\section{Hyperbolic-secant current transient of anodic bonding}

A silicon wafer and a glass wafer are in contact, and a constant voltage is switched on with the silicon as anode. The mobile cations of the glass drift away from the silicon and leave a depletion layer whose thickness is $x(t)$. With $L$ the glass thickness, $\rho$ the resistivity of the neutral glass, $\varepsilon$ its permittivity and $x_d$ the final layer thickness, the premises below lead to
\begin{equation}
x=x_d\tanh\frac{t}{\tau},\qquad
J=\frac{V}{\rho L}\,\mathrm{sech}^2\frac{t}{\tau},\qquad
\tau=\frac{2\varepsilon\rho L}{x_d}.
\label{eq:summary}
\end{equation}
The expression for the current density $J$ is the leading order in $x_d/L$. The derivation also gives the factor that corrects it at finite $x_d/L$.

\subsection{Premises and conventions}

The coordinate $z$ runs through the glass from the silicon side, $z=0$, to the cathode side, $z=L$. The electric field $E$ and the current density are positive towards the cathode. The elementary charge is $q>0$, and all quantities are in SI form, so that $\varepsilon=\varepsilon_r\varepsilon_0$.

\begin{enumerate}
\item The problem is one-dimensional. The wafers touch over their whole area from the start, and the silicon and the cathode are equipotentials.
\item The glass holds one mobile species, singly charged cations of uniform initial density $N$. Immobile negative charge of density $-qN$ neutralises them. All other ions are bound in neutral surroundings and stay there.
\item The cations drift with velocity $\mu E$, where $\mu$ is a constant mobility. Diffusion and electronic conduction are left out. The resistivity of the neutral glass is therefore
\begin{equation}
\rho=\frac{1}{qN\mu}.
\label{eq:rho}
\end{equation}
\item The anode is blocking: no charge crosses the plane $z=0$. The cathode takes up each arriving cation without a voltage drop or a charge layer of its own.
\item The glass is neutral before $t=0$. At $t=0$ the voltage steps from zero to $V>0$ and then stays constant. The external circuit has no resistance.
\item The final layer thickness $x_d$, calculated below, is smaller than $L$.
\end{enumerate}

\subsection{Why the layer has a sharp edge}

The cation density $n(z,t)$ obeys the continuity equation
\begin{equation}
\frac{\partial n}{\partial t}+\frac{\partial}{\partial z}\left(n\mu E\right)=0.
\label{eq:cont}
\end{equation}
Try a step profile: $n=0$ for $0<z<x(t)$ and $n=N$ for $x(t)<z<L$. In the first region both terms of Eq.~(\ref{eq:cont}) vanish because $n=0$. In the second region the net charge is zero, so the field has a uniform value $E_b(t)$. Then $n\mu E$ does not depend on $z$, and $n=N$ remains a solution.

At the edge, the number of cations must be conserved. When the edge advances by $dx$, the number $N\,dx$ per area leaves the strip that it has crossed. The flux that carries these cations away is $N\mu E_b$. Hence
\begin{equation}
\frac{dx}{dt}=\mu E_b .
\label{eq:edge}
\end{equation}
The edge moves with the cations that form it. At $t=0$ the profile has $x=0$, which is the neutral glass of the premises. The step profile thus satisfies the continuity equation and the initial condition.

\subsection{Field and voltage}

In the depletion layer the charge density is $-qN$, and Gauss's law reads
\begin{equation}
\frac{dE}{dz}=-\frac{qN}{\varepsilon},\qquad 0<z<x .
\end{equation}
There is no surface charge at the edge, so $E$ is continuous there and equals $E_b$. Integration from $z$ to $x$ gives
\begin{equation}
E(z)=E_b+\frac{qN}{\varepsilon}(x-z),\qquad 0<z<x .
\label{eq:field}
\end{equation}
The applied voltage is the integral of the field over the glass:
\begin{equation}
V=\int_0^x\left[E_b+\frac{qN}{\varepsilon}(x-z)\right]dz+\int_x^L E_b\,dz .
\end{equation}
The two contributions of $E_b$ add up to $E_bx+E_b(L-x)=E_bL$. The remaining term is the integral of a linear function, and
\begin{equation}
V=E_bL+\frac{qNx^2}{2\varepsilon}.
\label{eq:voltage}
\end{equation}
The full thickness $L$ multiplies $E_b$, although the neutral glass has the thickness $L-x$. The reason is that the field $E_b$ is also present in the layer, underneath the field of the fixed charge. No approximation in $x/L$ has been made here.

The field $E_b$ drives the edge forward as long as it is positive. It vanishes when the fixed charge takes up the whole voltage. This defines the final thickness:
\begin{equation}
V=\frac{qNx_d^2}{2\varepsilon}
\quad\Longrightarrow\quad
x_d=\sqrt{\frac{2\varepsilon V}{qN}} .
\label{eq:xd}
\end{equation}
With this definition, Eq.~(\ref{eq:voltage}) becomes
\begin{equation}
E_b=\frac{V}{L}\left(1-\frac{x^2}{x_d^2}\right).
\label{eq:Eb}
\end{equation}

\subsection{Growth of the layer}

By Eq.~(\ref{eq:rho}) the mobility is $\mu=1/(qN\rho)$. Inserting this and Eq.~(\ref{eq:Eb}) into Eq.~(\ref{eq:edge}) gives a closed equation for $x$:
\begin{equation}
\frac{dx}{dt}=\frac{V}{qN\rho L}\left(1-\frac{x^2}{x_d^2}\right),\qquad x(0)=0 .
\label{eq:ode}
\end{equation}
Set $u=x/x_d$ and collect the constants in a time
\begin{equation}
\tau=\frac{qN\rho Lx_d}{V}.
\label{eq:tau1}
\end{equation}
Equation~(\ref{eq:ode}) then reads $du/dt=(1-u^2)/\tau$. Separate the variables and use partial fractions:
\begin{equation}
\frac{t}{\tau}=\int_0^u\frac{du'}{1-u'^2}
=\frac12\int_0^u\left(\frac{1}{1-u'}+\frac{1}{1+u'}\right)du'
=\frac12\ln\frac{1+u}{1-u}.
\end{equation}
Exponentiation gives $(1+u)/(1-u)=e^{2t/\tau}$. Solving for $u$,
\begin{equation}
u=\frac{e^{2t/\tau}-1}{e^{2t/\tau}+1}=\tanh\frac{t}{\tau},
\qquad x(t)=x_d\tanh\frac{t}{\tau}.
\label{eq:x}
\end{equation}
To remove $N$ from the time constant, take $qN=2\varepsilon V/x_d^2$ from Eq.~(\ref{eq:xd}) and insert it into Eq.~(\ref{eq:tau1}):
\begin{equation}
\tau=\frac{2\varepsilon V}{x_d^2}\,\frac{\rho Lx_d}{V}=\frac{2\varepsilon\rho L}{x_d}.
\label{eq:tau2}
\end{equation}
Equations~(\ref{eq:x}) and (\ref{eq:tau2}) hold for any $x_d<L$ within the premises.

\subsection{Conduction current and external current}

The conduction current density in the neutral glass is $J_c=E_b/\rho$. With Eq.~(\ref{eq:Eb}) and the identity $1-\tanh^2 s=\mathrm{sech}^2 s$,
\begin{equation}
J_c=\frac{V}{\rho L}\,\mathrm{sech}^2\frac{t}{\tau}.
\label{eq:Jc}
\end{equation}
Equations~(\ref{eq:rho}) and (\ref{eq:edge}) also give $J_c=qN\,dx/dt$: the cations that leave the strip $dx$ carry the conduction current.

An ammeter in the external circuit reads the total current, which is the sum of conduction and displacement current. Charge conservation and Gauss's law make this sum independent of $z$, so it can be evaluated in the neutral glass:
\begin{equation}
J=J_c+\varepsilon\frac{dE_b}{dt}.
\label{eq:Jtot}
\end{equation}
Since $V$ is constant for $t>0$, the time derivative of Eq.~(\ref{eq:voltage}) yields
\begin{equation}
\varepsilon\frac{dE_b}{dt}=-\frac{qNx}{L}\frac{dx}{dt}=-\frac{x}{L}\,J_c .
\end{equation}
The external current density is therefore
\begin{equation}
J=J_c\left(1-\frac{x}{L}\right)
=\frac{V}{\rho L}\,\mathrm{sech}^2\frac{t}{\tau}
\left(1-\frac{x_d}{L}\tanh\frac{t}{\tau}\right).
\label{eq:Jfull}
\end{equation}

The anode side gives the same answer. The silicon surface carries the charge $\sigma=\varepsilon E(0)=\varepsilon E_b+qNx$ per area, by Eq.~(\ref{eq:field}). No charge crosses $z=0$, so the external circuit supplies all of it, and $J=d\sigma/dt=\varepsilon\,dE_b/dt+J_c$. This is Eq.~(\ref{eq:Jtot}).

Because $0\le x<x_d$, the relative difference between the two currents is bounded at all times:
\begin{equation}
0\le\frac{J_c-J}{J_c}=\frac{x}{L}<\frac{x_d}{L}.
\label{eq:bound}
\end{equation}
For $x_d\ll L$ the external current density is $J_c$ to leading order, which is the result in Eq.~(\ref{eq:summary}). The condition $x_d\ll L$ enters at this point and nowhere earlier.

\subsection{Charge balance}

The voltage step at $t=0$ charges the undepleted glass as a plate capacitor. It delivers the charge $\varepsilon V/L$ per area in an instant, before the transient of Eq.~(\ref{eq:Jfull}) begins. The transient itself delivers
\begin{equation}
\int_0^\infty J\,dt=\frac{V\tau}{\rho L}\left(1-\frac{x_d}{2L}\right)
=qNx_d-\frac{\varepsilon V}{L}.
\label{eq:charge}
\end{equation}
The first step uses $\int_0^\infty\mathrm{sech}^2s\,ds=1$ and $\int_0^\infty\mathrm{sech}^2s\,\tanh s\,ds=1/2$. The second uses $V\tau/(\rho L)=qNx_d$ from Eq.~(\ref{eq:tau1}) and $qNx_d^2/2=\varepsilon V$ from Eq.~(\ref{eq:xd}). The sum of both deliveries is $qNx_d$, which balances the fixed charge of the final layer.

\subsection{Energy balance for $x_d\ll L$}

To leading order in $x_d/L$ the source delivers the charge $Q=qNx_d$ per area at the voltage $V$, and so does the work $QV$. The neutral glass turns the following part into heat:
\begin{equation}
\int_0^\infty\rho L\,J_c^2\,dt=\frac{V^2\tau}{\rho L}\int_0^\infty\mathrm{sech}^4s\,ds=\frac23\,QV .
\end{equation}
The integral follows from $w=\tanh s$, which turns it into $\int_0^1(1-w^2)\,dw=2/3$. At the end $E_b=0$, and the field energy in the layer is
\begin{equation}
\int_0^{x_d}\frac{\varepsilon}{2}\left[\frac{qN}{\varepsilon}(x_d-z)\right]^2dz
=\frac{(qN)^2x_d^3}{6\varepsilon}=\frac13\,QV ,
\end{equation}
where the last step uses Eq.~(\ref{eq:xd}). Heat and field energy add up to the work of the source.

\subsection{Time constant as a resistance and a capacitance}

At late times $\mathrm{sech}^2(t/\tau)\to4e^{-2t/\tau}$, so the current decays exponentially with the time constant $\tau/2$. The same time follows from a circuit. To leading order in $x_d/L$, the glass has the resistance $\rho L$ for unit area. The fixed charge $Q_x=qNx$ takes up the voltage $Q_x^2/(2\varepsilon qN)$, and the differential capacitance per area is
\begin{equation}
C=\left[\frac{d}{dQ_x}\frac{Q_x^2}{2\varepsilon qN}\right]^{-1}
=\frac{\varepsilon qN}{Q_x}=\frac{\varepsilon}{x}.
\end{equation}
Near the end $x\to x_d$, and the product of resistance and capacitance is $\rho L\varepsilon/x_d=\tau/2$. At earlier times the layer is thinner and its capacitance larger, so a single exponential does not describe the whole transient.

\subsection{Reading parameters from a transient}

For $x_d\ll L$, let $J_0=V/(\rho L)$ be the current density just after the charging step. Solving Eq.~(\ref{eq:Jc}) for time gives
\begin{equation}
\mathrm{arcosh}\sqrt{\frac{J_0}{J}}=\frac{t}{\tau}.
\end{equation}
A plot of the left side against $t$ is a straight line through the origin with slope $1/\tau$. The current falls to half of $J_0$ when $\cosh(t/\tau)=\sqrt2$, at
\begin{equation}
t_{1/2}=\tau\ln\left(1+\sqrt2\right).
\label{eq:half}
\end{equation}
With $V$, $L$ and $\varepsilon$ known, the pair $J_0$ and $\tau$ fixes the remaining parameters:
\begin{equation}
\rho=\frac{V}{J_0L},\qquad
x_d=\frac{2\varepsilon V}{J_0\tau},\qquad
N=\frac{(J_0\tau)^2}{2\varepsilon qV}.
\end{equation}
The first relation is the definition of $J_0$. The second follows when $\rho L=V/J_0$ is inserted into Eq.~(\ref{eq:tau2}). The third follows from $J_0\tau=qNx_d$ and the second.

If $N$, $\varepsilon$ and $\rho$ do not depend on voltage, then $J_0\propto V$, $x_d\propto V^{1/2}$ and $\tau\propto V^{-1/2}$. A higher voltage gives a thicker final layer and a faster transient.

\subsection{Numerical illustration}

A model glass wafer has the thickness $L=$ 200 $\mu$m and is bonded at 300 $^\circ$C with $V=$ 400 V. Its parameters at this temperature are assumed: relative permittivity $\varepsilon_r=$ 6, resistivity $\rho=$ 200000 $\Omega\,$m and mobile cation density $N=$ 100000 $\mu$m$^{-3}$. The numbers below belong to this model.

Equation~(\ref{eq:xd}) gives the final layer thickness $x_d=$ 1.63 $\mu$m. The ratio $x_d/L$ is 0.81\,\%, which by Eq.~(\ref{eq:bound}) bounds the relative error of the sech$^2$ law. The time constant from Eq.~(\ref{eq:tau2}) is $\tau=$ 2.61 ms, and the initial current density is $J_0=$ 10 A\,m$^{-2}$. By Eq.~(\ref{eq:half}) the current halves after 2.30 ms.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t/\tau$ & $t$ (ms) & $x$ ($\mu$m) & $J_c$ (A\,m$^{-2}$) & $J$ (A\,m$^{-2}$)\\
\hline
0 & 0 & 0 & 10 & 10\\
1 & 2.61 & 1.24 & 4.20 & 4.17\\
2 & 5.22 & 1.57 & 0.707 & 0.701\\
3 & 7.83 & 1.62 & 0.0987 & 0.0979\\
\hline
\end{tabular}
\end{center}

The column $J_c$ is the sech$^2$ law of Eq.~(\ref{eq:Jc}), and the column $J$ includes the displacement current through Eq.~(\ref{eq:Jfull}). The row $t=0$ refers to the moment just after the charging step. That step delivers 0.106 mC\,m$^{-2}$, and the transient delivers 26.0 mC\,m$^{-2}$. Their sum is the charge $qNx_d=$ 26.1 mC\,m$^{-2}$ of the final layer.

The current transients at different voltages cross: a higher voltage starts with a larger current density but later gives a smaller one. The figure shows $J$ from Eq.~(\ref{eq:Jfull}) after the charging step for $V=$ 200 V, 400 V and 800 V, with $L=$ 200 $\mu$m, $\varepsilon_r=$ 6, $\rho=$ 200000 $\Omega\,$m and $N=$ 100000 $\mu$m$^{-3}$ held fixed.

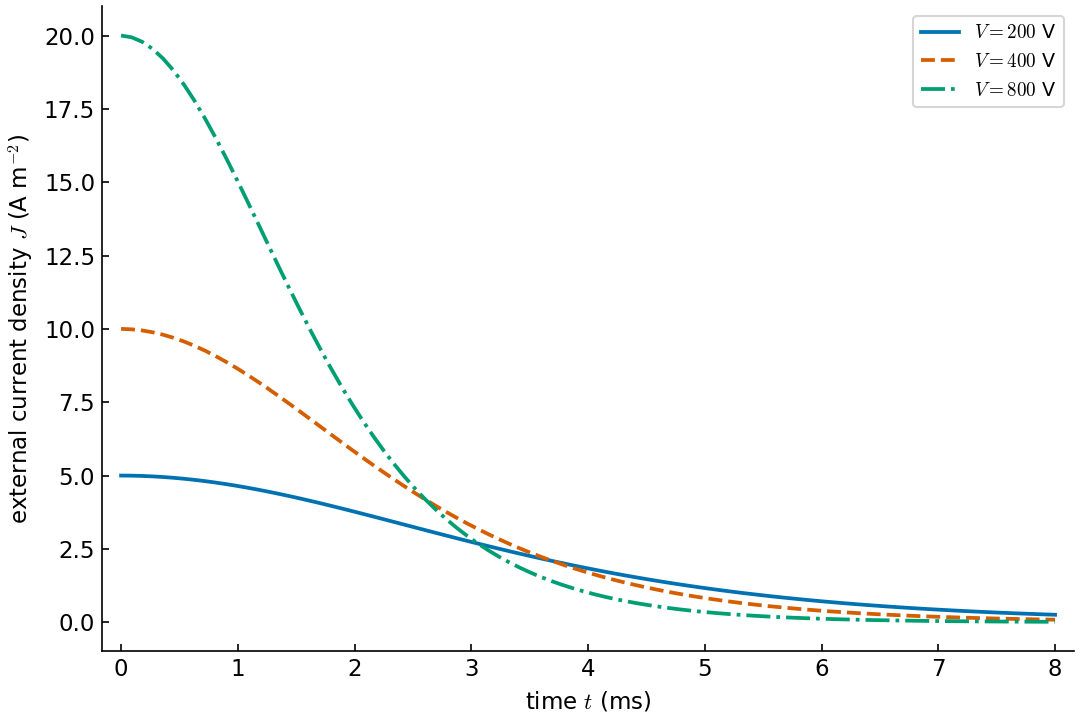

